# Critical radius of a metastable silane pocket

**Model and conventions.** A spherical silane–air pocket of radius $R$ sits in a gas that removes radicals. The gas is at rest and isothermal; the pocket's radius and composition are held fixed. One radical density $n(\mathbf r,t)\ge 0$ stands for all chain carriers, and it is small enough that every rate is linear in $n$. The diffusivity $D$ is the same inside and outside. Rates $f$ and $k$ are first-order, in s$^{-1}$; $r$ is the distance from the pocket's centre.

## Problem 1. Radical balance

Inside, each radical branches at rate $b$, a step that turns one radical into two, and is terminated at rate $g$. Outside, it is lost at rate $k\ge 0$. Write the balance for $n$, and reduce its steady, spherically symmetric form to one dimension.

**Solution.** A branching step adds one radical and a termination removes one, so the net rate is $f=b-g$. Take $f>0$. With Fick's law,

$$\frac{\partial n}{\partial t}=D\nabla^2 n+\begin{cases}f\,n, & r<R\\ -k\,n, & r>R.\end{cases}$$

Without diffusion the radical number in the pocket would grow as $e^{ft}$. Any stability must therefore come from radicals that leave it.

For $n=u(r)/r$,

$$\nabla^2 n=\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{dn}{dr}\right)=\frac{u''}{r}.$$

The steady balance becomes

$$u''=-q^2u\quad(r<R),\qquad u''=\kappa^2u\quad(r>R),$$

with $q=\sqrt{f/D}$ and $\kappa=\sqrt{k/D}$.

## Problem 2. Profiles and interface conditions

Find the steady profiles that are finite at the centre and vanish far away. State what joins them at $r=R$.

**Solution.** Inside, $u=A\sin qr+A'\cos qr$. A finite $n=u/r$ at $r=0$ requires $A'=0$.

Outside, for $k>0$, $u$ combines $e^{-\kappa r}$ and $e^{\kappa r}$; the second is dropped because $n\to0$. For $k=0$, $u=B+Cr$, and $n\to 0$ requires $C=0$. Both cases read

$$n=\frac{A\sin qr}{r}\quad(r<R),\qquad n=\frac{B\,e^{-\kappa(r-R)}}{r}\quad(r>R).$$

The density is continuous at $R$. The flux $-D\,dn/dr$ is continuous too, since no radicals are made or destroyed on the surface itself. With equal $D$ on both sides, $dn/dr$ is then continuous. Since $u=rn$ and $u'=n+r\,dn/dr$, both $u$ and $u'$ are continuous.

## Problem 3. The critical radius

Find the radius $R_c$ at which a positive steady profile exists.

**Solution.** Continuity of $u$ and $u'$ gives

$$A\sin qR=B,\qquad qA\cos qR=-\kappa B.$$

Division yields

$$\cot qR=-\frac{\kappa}{q}=-\sqrt{\frac{k}{f}}.$$

The positive solutions are $qR=\pi-\arctan\sqrt{f/k}+j\pi$ with $j=0,1,2,\dots$ For $j\ge1$ and $k>0$, $qR>\pi$, and $\sin qr$ changes sign inside the pocket. For $k=0$ the arctangent is read as $\pi/2$, and $j\ge 1$ again gives $qR>\pi$. A density cannot be negative, so $j=0$:

$$\boxed{R_c=\sqrt{\frac{D}{f}}\left[\pi-\arctan\sqrt{\frac{f}{k}}\right]}$$

An equivalent form, regular at $k=0$, is

$$R_c=\sqrt{\frac Df}\left[\frac{\pi}{2}+\arctan\sqrt{\frac kf}\right].$$

## Problem 4. Limits of weak and strong quenching

Find the limits of $R_c$ for $k\to0$ and $k\to\infty$, each with its first correction. By what factor can external loss enlarge the critical radius?

**Solution.** Use $\arctan x= x+O(x^3)$.

- Weak loss, $k\ll f$: $\displaystyle R_c\simeq\frac{\pi}{2}\sqrt{\frac Df}+\frac{\sqrt{Dk}}{f}$.
- Strong loss, $k\gg f$: $\displaystyle R_c\simeq\pi\sqrt{\frac Df}-\sqrt{\frac Dk}$.

In the strong limit the density vanishes at the surface. The correction $\sqrt{D/k}=1/\kappa$ is the depth to which radicals penetrate the surrounding gas.

In the weak limit a finite critical radius remains: radicals still escape by diffusion into unlimited space.

The second form of $R_c$ rises steadily with $k$. At fixed $D$ and $f$, quenching outside therefore raises the critical radius by less than a factor 2 for any finite $k$, and the critical volume by less than a factor 8.

## Problem 5. Check by counting radicals

For $k>0$ and $R=R_c$, show that production inside equals loss outside. How are the radicals shared between the two regions?

**Solution.** Drop the common factor $4\pi A$. Production is

$$f\int_0^R r\sin qr\,dr=\frac{f}{q^2}\left(\sin qR-qR\cos qR\right)=D\left(\sin qR-qR\cos qR\right).$$

Loss is

$$k\sin qR\int_R^\infty r\,e^{-\kappa(r-R)}dr=k\sin qR\left(\frac R\kappa+\frac1{\kappa^2}\right)=D\sin qR\,(1+\kappa R).$$

They are equal when $-q\cos qR=\kappa\sin qR$, which is the condition of Problem 3. With $N_{\rm in}$ and $N_{\rm out}$ the radical numbers in the two regions, $fN_{\rm in}=kN_{\rm out}$, so

$$\frac{N_{\rm out}}{N_{\rm in}}=\frac fk .$$

## Problem 6. Larger pockets run away

Show that for $R>R_c$ any non-zero radical seed of finite extent leads to exponential growth.

**Solution.** Seek a positive profile $\varphi(r)$ that grows as $e^{st}$ with $0<s<f$. Putting $\varphi e^{st}$ into the balance replaces $f$ by $f-s$ and $k$ by $k+s$. The matching of Problem 3 then gives

$$R(s)=\sqrt{\frac{D}{f-s}}\left[\pi-\arctan\sqrt{\frac{f-s}{k+s}}\right].$$

As $s$ rises from 0 to $f$, the prefactor rises without bound, and the bracket rises as well. Hence $R(s)$ climbs continuously from $R_c$ to infinity. Each $R>R_c$ has one such $s>0$.

Now take an arbitrary seed, spherical or not, and define the weighted content

$$a(t)=\int\varphi\,n\,d^3r .$$

Multiply the balance by $\varphi$ and integrate over space. Two integrations by parts move the Laplacian from $n$ to $\varphi$. The surface terms at $R$ cancel because both functions and their gradients are continuous; those at infinity vanish because the seed has finite extent. This leaves

$$\frac{da}{dt}=s\,a,\qquad a(t)=a(0)\,e^{st}.$$

Since $\varphi>0$, $a(0)>0$. The total radical number is at least $a(t)/\varphi_{\max}$, so it grows without bound within the linear model.

## Problem 7. Smaller pockets do not

Show that for $R\le R_c$ the radical number in the pocket stays bounded.

**Solution.** At fixed $D$ and $k$, $R_c$ falls continuously from infinity to zero as the net branching rate $f$ rises from zero to infinity. A given $R\le R_c(f)$ is therefore critical for some rate $f^*\ge f$. Let $\psi>0$ be the steady profile for $f^*$. It obeys

$$D\nabla^2\psi=-f^*\psi\quad(r<R),\qquad D\nabla^2\psi=k\psi\quad(r>R).$$

Use $\psi$ as the weight, with the actual rate $f$ in the balance for $n$:

$$\frac{d}{dt}\int\psi\,n\,d^3r=-(f^*-f)\int_{r<R}\psi\,n\,d^3r\le0 .$$

The weighted content never rises. Inside the pocket $\psi$ has a positive minimum, so the radical number there is bounded by the initial weighted content divided by that minimum.

With Problem 6, runaway occurs if and only if $R>R_c$. A pocket with $f>0$ and $R\le R_c$ is metastable in this sense: its gas can branch, but diffusion and external loss hold the radicals in check. The rate $f^*$ measures its reserve, since runaway begins once $f$ exceeds $f^*$.

## Problem 8. Pocket in a nitrogen-purged gas cabinet

A leak leaves a silane–air pocket in the nitrogen of a gas cabinet. Model it with an assumed radical diffusivity $D=$ 1 cm²/s, an assumed net branching rate $f=$ 100 s⁻¹ and an assumed loss rate in the surrounding gas $k=$ 400 s⁻¹. The pocket is away from walls, and the premises stated at the start apply.

1. Find $R_c$ and its two limits.
2. Classify pockets of radius 1.5 mm, 3 mm and 4 mm.
3. Which of the runaway pockets could stronger quenching outside stabilise?

**Solution.**

**1. Critical size.** The length scale is $\sqrt{D/f}=$ 1 mm. Then

$$R_c=\sqrt{\frac Df}\left[\pi-\arctan\sqrt{\frac fk}\right]$$

gives $R_c=$ 2.68 mm, a pocket volume of 80.4 mm³. The limits are 1.57 mm without external loss and 3.14 mm for infinitely strong loss. At $R_c$, the ratio of radicals outside to radicals inside is $f/k=$ 0.250.

**2. Three pockets.** For $R>R_c$, solve $R(s)=R$ from Problem 6 for $s$.

| Radius (mm) | State | Growth rate $s$ (s⁻¹) | Time $1/s$ (ms) |
|---|---|---|---|
| 1.5 | metastable | none | none |
| 3 | runaway | 17.6 | 56.9 |
| 4 | runaway | 50.3 | 19.9 |

The smallest pocket lies below the no-loss limit, so it is metastable for every $k\ge0$. At the assumed $k$ its net branching rate could rise to $f^*=$ 268 s⁻¹ before runaway begins.

**3. Stronger quenching.** The middle pocket lies between $R_c$ and the strong-loss limit. Setting $R_c=R$ and solving for the loss rate gives

$$k_{\rm req}=f\cot^2\!\left(R\sqrt{\frac fD}\right),$$

which is 4920 s⁻¹, or 12.3 times the assumed $k$.

The largest pocket exceeds $\pi\sqrt{D/f}$. No loss rate in the surrounding gas can stabilise it. At the assumed $D$, protection must then act on the pocket itself: a smaller radius, or a lower $f$ inside. At this radius and the assumed $k$, the net branching rate must fall to 49.2 s⁻¹ or below.

The plot below shows the critical radius against the loss rate $k$ in the surrounding gas, at fixed $D=$ 1 cm²/s and $f=$ 100 s⁻¹, with the three pocket radii as horizontal lines. The curve crosses the line of the middle pocket at $k_{\rm req}=$ 4920 s⁻¹; it stays above the smallest pocket and below the largest throughout.

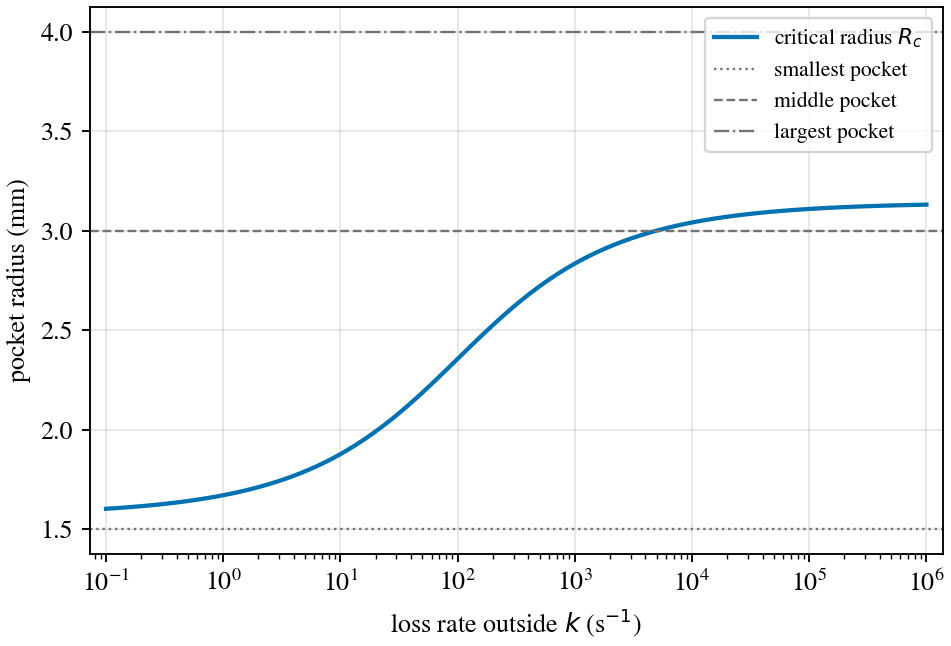

These figures belong to the model with its assumed $D$, $f$ and $k$. The criterion decides whether radicals run away in a pocket held at fixed size and composition.